# Appendix A. Maximum leak resistance for an isolated conductor

## A.1 Premises and conventions

A conductor stands in a flammable gas, receives a charging current and loses charge through a resistance to ground. We derive the resistance below which its electrostatic energy stays under the minimum ignition energy of the gas. SI units are used. The potential $V$ of the conductor is measured from ground, and the charging current $i(t)$ is positive when it adds positive charge. The premises are as follows.

1. **Constant capacitance.** The conductor is an equipotential body, and all surrounding conductors are grounded. The geometry is fixed and the dielectrics are linear. Charge in the gas or on insulating surfaces makes no contribution to $V$. The charge on the conductor is therefore $Q=CV$, with a constant capacitance $C>0$.
2. **Ohmic leak.** A constant, finite resistance $R>0$ carries the current $V/R$ to ground. Between discharges there is no other loss of charge.
3. **Bounded charging current.** The current $i(t)$ is piecewise continuous and satisfies $|i(t)|\le I$, with a constant $I>0$. Steady charging is the case $i(t)=I$.
4. **Ignition threshold.** At its given composition, temperature and pressure, the gas has a minimum ignition energy $W_{\min}>0$. A spark that dissipates less than $W_{\min}$ does not ignite it.
5. **Initial state.** At $t=0$ the conductor has a potential $V_0$ at which its stored energy is less than $W_{\min}$. An uncharged conductor meets this premise.
6. **Passive discharge.** A spark connects the conductor to ground through a dissipative channel that contains no source of energy. The charging source delivers no charge during the spark.

## A.2 Stored energy and threshold potential

By premise 1, a conductor that carries the charge $q$ is at the potential $q/C$. Bringing a further charge $dq$ from ground takes the work $(q/C)\,dq$. The energy stored at the final charge $Q$ is the sum of these contributions:

$$
W=\int_0^Q\frac{q}{C}\,dq=\frac{Q^2}{2C}=\frac12CV^2. \tag{A1}
$$

This energy is independent of the sign of $V$ and increases with $|V|$. Setting $W=W_{\min}$ defines the threshold potential

$$
V_*=\sqrt{\frac{2W_{\min}}{C}}. \tag{A2}
$$

The condition $W<W_{\min}$ is thus equivalent to $|V|<V_*$, and premise 5 reads $|V_0|<V_*$.

## A.3 Energy available to a spark

Premise 4 concerns the energy of a spark, which must be related to the stored energy. Let a spark carry the current $j(t)$ from the conductor to ground between the times $t_1$ and $t_2$. By premises 2 and 6, conservation of charge during this interval gives

$$
C\frac{dV}{dt}=-j-\frac{V}{R}.
$$

Multiplication by $V$ turns the left side into the time derivative of $CV^2/2$. The product $Vj$ is the power taken by the spark. Integration from $t_1$ to $t_2$ then gives the spark energy

$$
E_{\mathrm{sp}}=\int_{t_1}^{t_2}Vj\,dt
=W(t_1)-W(t_2)-\int_{t_1}^{t_2}\frac{V^2}{R}\,dt\le W(t_1). \tag{A3}
$$

The inequality holds because both subtracted terms are non-negative. A conductor with $W<W_{\min}$ therefore cannot supply an igniting spark. Since the channel is dissipative, $Vj\ge0$, and the stored energy does not increase during a spark.

## A.4 Charge balance between discharges

Between discharges, the charge changes at a rate equal to the charging current minus the leak current. With $Q=CV$ and constant $C$,

$$
C\frac{dV}{dt}=i(t)-\frac{V}{R}. \tag{A4}
$$

Define the relaxation time $\tau=RC$. Dividing Eq. (A4) by $C$ and multiplying by the integrating factor $e^{t/\tau}$ gives

$$
\frac{d}{dt}\left(Ve^{t/\tau}\right)=\frac{i(t)}{C}\,e^{t/\tau}.
$$

We integrate from $0$ to $t$, insert $V(0)=V_0$ and divide by $e^{t/\tau}$:

$$
V(t)=V_0e^{-t/\tau}+\frac1C\int_0^t i(s)\,e^{-(t-s)/\tau}\,ds. \tag{A5}
$$

The first term is the decaying initial potential. The second adds the charge $i(s)\,ds$ received at each earlier time $s$, weighted by the fraction of it that has not yet leaked away.

For steady charging, the integral to be evaluated is

$$
\frac{I}{C}\int_0^t e^{-(t-s)/\tau}\,ds
=\frac{I\tau}{C}\left(1-e^{-t/\tau}\right)
=IR\left(1-e^{-t/\tau}\right), \tag{A6}
$$

so that

$$
V(t)=V_0e^{-t/\tau}+IR\left(1-e^{-t/\tau}\right). \tag{A7}
$$

As $t\to\infty$, the potential and the stored energy tend to

$$
V_\infty=IR,\qquad W_\infty=\frac12CI^2R^2. \tag{A8}
$$

In this limit the leak current $V_\infty/R$ equals the charging current. The capacitance sets the time scale of the approach and the energy stored, but it does not enter $V_\infty$.

## A.5 The resistance limit

Now let $i(t)$ be any current allowed by premise 3. Apply the triangle inequality to Eq. (A5). The exponential weight is positive, so replacing $|i(s)|$ by $I$ cannot decrease the integral. Equation (A6) then gives

$$
|V(t)|\le |V_0|\,e^{-t/\tau}+IR\left(1-e^{-t/\tau}\right)\le\max\left(|V_0|,\,IR\right). \tag{A9}
$$

The last step holds because the middle expression is a weighted mean of $|V_0|$ and $IR$, with non-negative weights whose sum is one. Squaring and multiplying by $C/2$ yields

$$
W(t)\le\max\left(\frac12CV_0^2,\;\frac12CI^2R^2\right). \tag{A10}
$$

The first entry is less than $W_{\min}$ by premise 5. The second is less than $W_{\min}$ when $IR<V_*$. Dividing this inequality by $I$ and inserting Eq. (A2) gives the result:

$$
\boxed{\,R<R_{\max}=\frac{V_*}{I}=\frac1I\sqrt{\frac{2W_{\min}}{C}}\,} \tag{A11}
$$

If a spark occurs while Eq. (A11) holds, its energy is less than $W_{\min}$ by Eq. (A3). The spark leaves the conductor with no more energy than it had before, so premise 5 holds again and the argument restarts from the end of the spark.

Under premises 1 to 6, a conductor whose resistance to ground satisfies Eq. (A11) therefore stores less than $W_{\min}$ at every time $t\ge0$, and no spark from it ignites the gas. This holds for either polarity and for any duration of charging.

## A.6 Sharpness of the limit and time to threshold

At $R=R_{\max}$ we have $IR=V_*$. The weighted mean in Eq. (A9) gives a positive weight to $|V_0|<V_*$ at every finite time, so the energy still stays below $W_{\min}$. Under steady charging, however, it tends to $W_{\min}$, and no margin remains.

For $R>R_{\max}$, take steady charging from $V_0=0$ with no intervening discharge. By Eq. (A7), the potential reaches $V_*$ at the time $t_*$ that satisfies

$$
1-e^{-t_*/\tau}=\frac{V_*}{IR}=\frac{R_{\max}}{R}.
$$

The right side is less than one, so there is a finite solution:

$$
t_*=-RC\,\ln\left(1-\frac{R_{\max}}{R}\right). \tag{A12}
$$

For every resistance above $R_{\max}$, an allowed current thus brings the stored energy to $W_{\min}$. No larger limit can replace $R_{\max}$ in Eq. (A11). From $t_*$ onward, premise 4 no longer excludes ignition.

To find how $t_*$ depends on the resistance, put $\rho=R/R_{\max}>1$ and define

$$
t_0=R_{\max}C=\frac{CV_*}{I}=\frac{\sqrt{2CW_{\min}}}{I}. \tag{A13}
$$

This is the time the current $I$ takes to deliver the threshold charge $CV_*$. The series $-\ln(1-x)=\sum_{n\ge1}x^n/n$ converges for $x=1/\rho<1$, and Eq. (A12) becomes

$$
\frac{t_*}{t_0}=-\rho\ln\left(1-\frac1\rho\right)
=\sum_{n=1}^{\infty}\frac{\rho^{1-n}}{n}
=1+\frac{1}{2\rho}+\frac{1}{3\rho^2}+\cdots. \tag{A14}
$$

Every term after the first is positive and decreases with $\rho$. Hence $t_*$ exceeds $t_0$ and falls toward it as $R\to\infty$.

## A.7 Margin and parallel paths

Combining Eqs. (A8) and (A11) gives

$$
\frac{W_\infty}{W_{\min}}=\left(\frac{R}{R_{\max}}\right)^2. \tag{A15}
$$

By Eq. (A10), an initially uncharged conductor stores no more than a chosen fraction $f$ of $W_{\min}$, with $0<f<1$, if

$$
R\le R_f=\sqrt f\,R_{\max}. \tag{A16}
$$

Suppose that an insulating support of resistance $R_{\mathrm{ins}}$ and a bonding connection of resistance $R_{\mathrm b}$ both join the conductor to ground. The two paths have the same potential across them and their currents add, so

$$
\frac1R=\frac1{R_{\mathrm{ins}}}+\frac1{R_{\mathrm b}},\qquad
R=\frac{R_{\mathrm{ins}}R_{\mathrm b}}{R_{\mathrm{ins}}+R_{\mathrm b}}<R_{\mathrm b}. \tag{A17}
$$

A bond with $R_{\mathrm b}\le R_{\max}$ therefore satisfies Eq. (A11), whatever the resistance of the support.

## A.8 Numerical illustration: a valve body in an ammonia exhaust duct

Consider a metal valve body held between insulating gaskets in a grounded ammonia exhaust duct. The duct gas is represented by a model ammonia–air mixture, assumed flammable, with an assumed minimum ignition energy of 10 mJ. The valve body has an assumed capacitance of 100 pF. It is initially uncharged, and particles carried by the flow deliver an assumed steady current of 100 nA. The gaskets have an assumed combined resistance to ground of 1.0 × 10¹² Ω. All results below belong to this model.

Equation (A2) gives a threshold potential $V_*$ of 14.1 kV. Equation (A11) then gives a maximum leak resistance $R_{\max}$ of **1.41 × 10¹¹ Ω**.

The gasket resistance is 7.07 times this limit. Without a discharge, the stored energy tends to 50 times $W_{\min}$, by Eq. (A15). It reaches $W_{\min}$ after 15.2 s, by Eq. (A12), compared with the time $t_0$ of 14.1 s for a valve body with no leak.

Let the design requirement be that the stored energy not exceed a fraction $f$ of $W_{\min}$, with $f$ equal to 0.01. Equation (A16) then allows a resistance of at most 1.41 × 10¹⁰ Ω. To meet it, add a bond to the duct wall with an assumed resistance of 1.0 × 10⁶ Ω. The table lists $\tau=RC$ and the limiting values from Eq. (A8), with the resistance in the last row taken from Eq. (A17).

| Path to ground | $R$ (Ω) | $\tau$ (s) | $V_\infty$ (V) | $W_\infty$ (mJ) |
|---|---|---|---|---|
| Gaskets alone | 1.0 × 10¹² | 100 | 1.00 × 10⁵ | 500 |
| At the limit $R_{\max}$ | 1.41 × 10¹¹ | 14.1 | 1.41 × 10⁴ | 10 |
| At the design value $R_f$ | 1.41 × 10¹⁰ | 1.41 | 1410 | 0.100 |
| Gaskets and bond | 1.00 × 10⁶ | 1.00 × 10⁻⁴ | 0.100 | 5.00 × 10⁻¹⁰ |

With the bond in place, the resistance lies below both $R_f$ and $R_{\max}$. The model valve body then stores at most 5.00 × 10⁻¹¹ times the minimum ignition energy, and by Eq. (A3) and premise 4 no spark from it ignites the model mixture.

The plot below shows the stored energy from Eqs. (A1) and (A7) for the first three rows of the table, with $C$ = 100 pF, $I$ = 100 nA, $V_0=0$ and no discharge; the bonded case lies far below the plotted range. The curves rise together at first, and each levels off at its own $W_\infty$ after a few relaxation times. With the gaskets alone the energy crosses $W_{\min}$ at $t_*$ = 15.2 s, whereas at $R_{\max}$ it approaches $W_{\min}$ from below and at $R_f$ it tends to only 0.100 mJ.

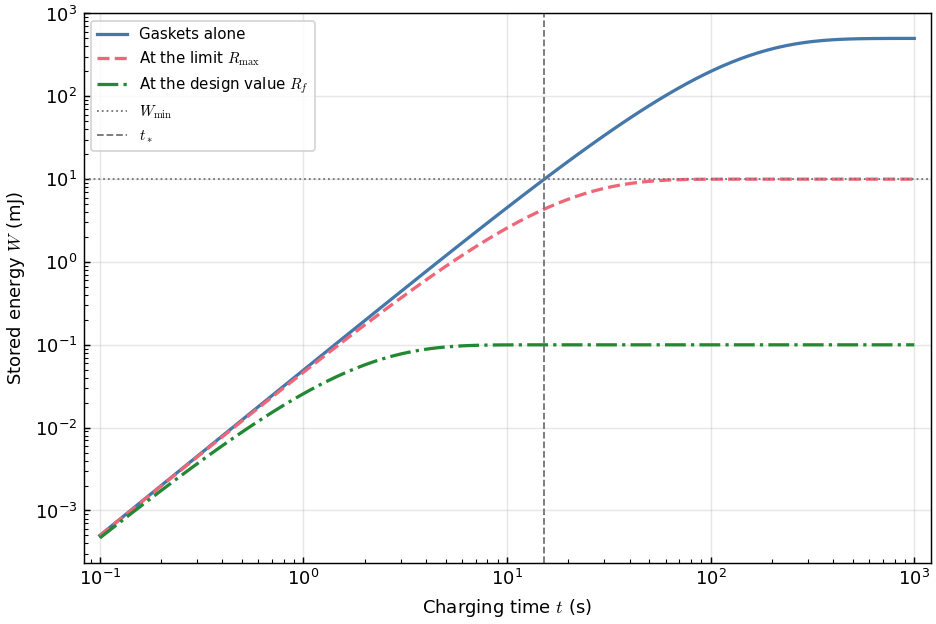

